\section*{Question}

Linearly polarised EUV light ejects photoelectrons from $s$ shells in a homogeneous, unbounded model resist. The $z$ axis lies along the polarisation, the light travels along $y$, and $\theta$ is the angle between the emission direction $\mathbf n$ and $z$. The first step is the straight path from the emitter to the first scattering event. Its length $l$ is independent of $\mathbf n$ and has the density $e^{-l/\lambda}/\lambda$, with an assumed mean free path $\lambda=1$ nm. The anisotropy is measured by
\begin{equation}
\mathcal R=\frac{\langle z^2\rangle}{\langle x^2\rangle},
\end{equation}
where $x$ is one single axis across the polarisation.

Starting each time from pure $s$-shell emission, predict the sign and size of the change in $\mathcal R$, first by reasoning and then by calculation, when

(a) the emitter is replaced by one with $\beta=1.8$;

(b) the emitter is replaced by one with $\beta=-1$;

(c) the mean free path is multiplied by $1.5$;

(d) a fraction $w=0.05$ of the photoelectrons is released by light polarised along $x$, with no fixed phase relative to the light polarised along $z$.

\section*{Solution}

\subsection*{The result to be used}

The normalised angular distribution per unit solid angle is
\begin{equation}
f(\theta)=\frac{1+\beta P_2(\cos\theta)}{4\pi},\qquad P_2(u)=\frac{3u^2-1}{2}.
\end{equation}
Since $P_2$ lies between $-\tfrac12$ and $1$, the condition $f\ge 0$ requires $-1\le\beta\le 2$.

With $u^2=\tfrac13+\tfrac23P_2(u)$ and $\tfrac12\int_{-1}^{1}P_2^2\,du=\tfrac15$,
\begin{equation}
\langle n_z^2\rangle=\frac13\left(1+\frac{2\beta}{5}\right).
\end{equation}
The two transverse axes are equivalent and $n_x^2+n_y^2+n_z^2=1$, so
\begin{equation}
\langle n_x^2\rangle=\frac{1-\langle n_z^2\rangle}{2}=\frac13\left(1-\frac{\beta}{5}\right).
\end{equation}
Length and direction are independent, so both mean squares carry the same factor $\langle l^2\rangle=2\lambda^2$, which cancels:
\begin{equation}
\mathcal R=\frac{1+2\beta/5}{1-\beta/5}=\frac{5+2\beta}{5-\beta}.
\end{equation}

In the electric-dipole, one-electron picture with a central potential and no spin-orbit coupling, an $s$ electron leaves as a $p$ wave with amplitude proportional to $\cos\theta$. Its intensity is proportional to $\cos^2\theta=(1+2P_2)/3$, hence $\beta=2$. The starting values are $\langle n_z^2\rangle=\tfrac35$, $\langle n_x^2\rangle=\tfrac15$ and $\mathcal R=3$.

\subsection*{(a) Slightly smaller $\beta$}

\textbf{Reasoning.} Let $\beta=2-\delta$. The factor $1+2\beta/5=\tfrac95$ loses $2\delta/5$, a relative loss of $2\delta/9$. The factor $1-\beta/5=\tfrac35$ gains $\delta/5$, a relative gain of $\delta/3$. Both lower $\mathcal R$, by the fraction $5\delta/9$ to first order. The predicted drop is $5\delta/3=0.333$.

\textbf{Calculation.} Without expansion,
\begin{equation}
3-\mathcal R=\frac{5\delta}{3+\delta}.
\end{equation}
For $\delta=0.2$ the drop is $0.312$, which gives $\mathcal R=2.69$. The denominator $3+\delta$ exceeds 3, so the drop is smaller than the first-order estimate.

\subsection*{(b) Reversed anisotropy, $\beta=-1$}

\textbf{Reasoning.} Now $f$ is proportional to $1-P_2=\tfrac32\sin^2\theta$. No electron leaves along the polarisation, so the elongation should turn across it and $\mathcal R$ should fall below 1. The size follows from
\begin{equation}
1-P_2=\frac32\cdot 1-\frac12\left(3\cos^2\theta\right),
\end{equation}
which is $\tfrac32$ of an isotropic distribution minus $\tfrac12$ of the $s$-shell distribution. Therefore $\langle n_z^2\rangle=\tfrac12-\tfrac3{10}=\tfrac15$ and $\langle n_x^2\rangle=\tfrac12-\tfrac1{10}=\tfrac25$. The prediction is $\mathcal R=\tfrac12$.

\textbf{Calculation.} The general formula gives
\begin{equation}
\mathcal R=\frac{5-2}{5+1}=\frac12,
\end{equation}
a change of $-\tfrac52$.

The full curve of $\mathcal R$ against $\beta$ crosses $\mathcal R=1$ at $\beta=0$, where the elongation turns from along the polarisation to across it. It is plotted for light polarised along $z$ only and holds for any $\lambda$. The straight line is the first-order estimate of (a): it touches the curve at $\beta=2$ but becomes negative well before $\beta=-1$, so it cannot be used for (b).

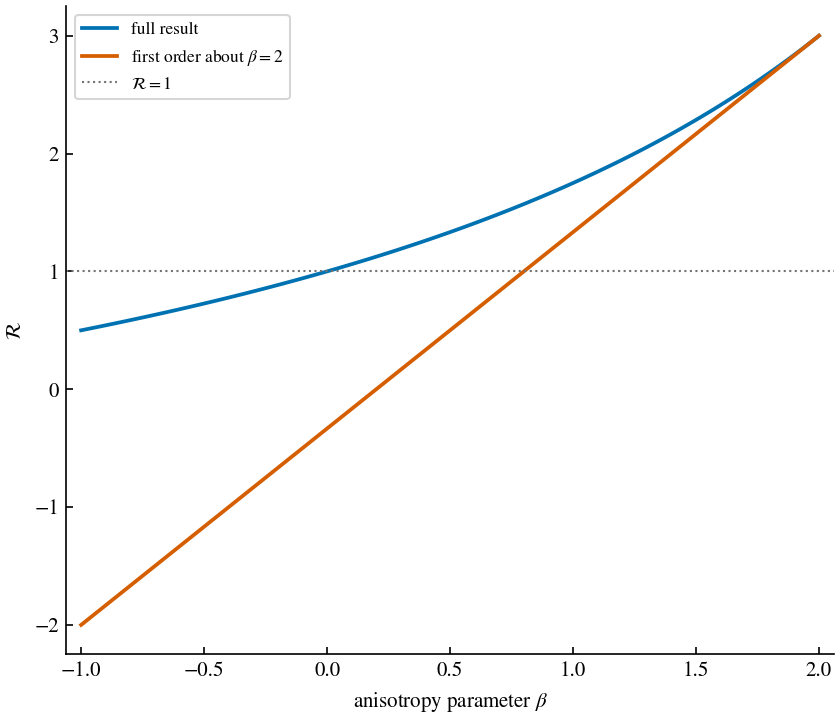

\subsection*{(c) Longer mean free path}

\textbf{Reasoning.} A longer path stretches every displacement by the same factor. The root-mean-square lengths grow by $1.5$, while $\mathcal R$ does not change.

\textbf{Calculation.} For $\beta=2$,
\begin{equation}
\sqrt{\langle z^2\rangle}=\lambda\sqrt{\frac65},\qquad
\sqrt{\langle x^2\rangle}=\lambda\sqrt{\frac25}.
\end{equation}
In the model these lengths rise from $1.10$ nm and $0.632$ nm to $1.64$ nm and $0.949$ nm. Their squared ratio remains 3.

\subsection*{(d) Admixture of crossed polarisation}

\textbf{Reasoning.} Without a fixed phase, the two emission intensities add. Each electron released by $x$-polarised light has the roles of $z$ and $x$ exchanged. In units of $\langle l^2\rangle/5$, the mean square along $z$ falls from 3 by $2w$, and that along $x$ rises from 1 by $2w$. To first order the numerator lowers $\mathcal R$ by $2w$ and the denominator lowers it by $3\cdot2w$. The predicted drop is $8w=0.400$.

\textbf{Calculation.}
\begin{equation}
\mathcal R=\frac{3-2w}{1+2w},\qquad 3-\mathcal R=\frac{8w}{1+2w}.
\end{equation}
The drop is $0.364$, which gives $\mathcal R=2.64$. At $w=\tfrac12$ the formula gives $\mathcal R=1$: equal shares remove the anisotropy between $x$ and $z$. Along the beam, $\langle y^2\rangle=\langle l^2\rangle/5$ for every $w$, because $y$ is transverse to both polarisations.

\subsection*{Summary}

\begin{tabular}{lll}
Change & First estimate of $\Delta\mathcal R$ & Calculated $\Delta\mathcal R$\\
\hline
(a) $\beta=1.8$ & $-0.333$ & $-0.312$\\
(b) $\beta=-1$ & $-5/2$ & $-5/2$\\
(c) $\lambda$ multiplied by $1.5$ & $0$ & $0$\\
(d) $w=0.05$ & $-0.400$ & $-0.364$
\end{tabular}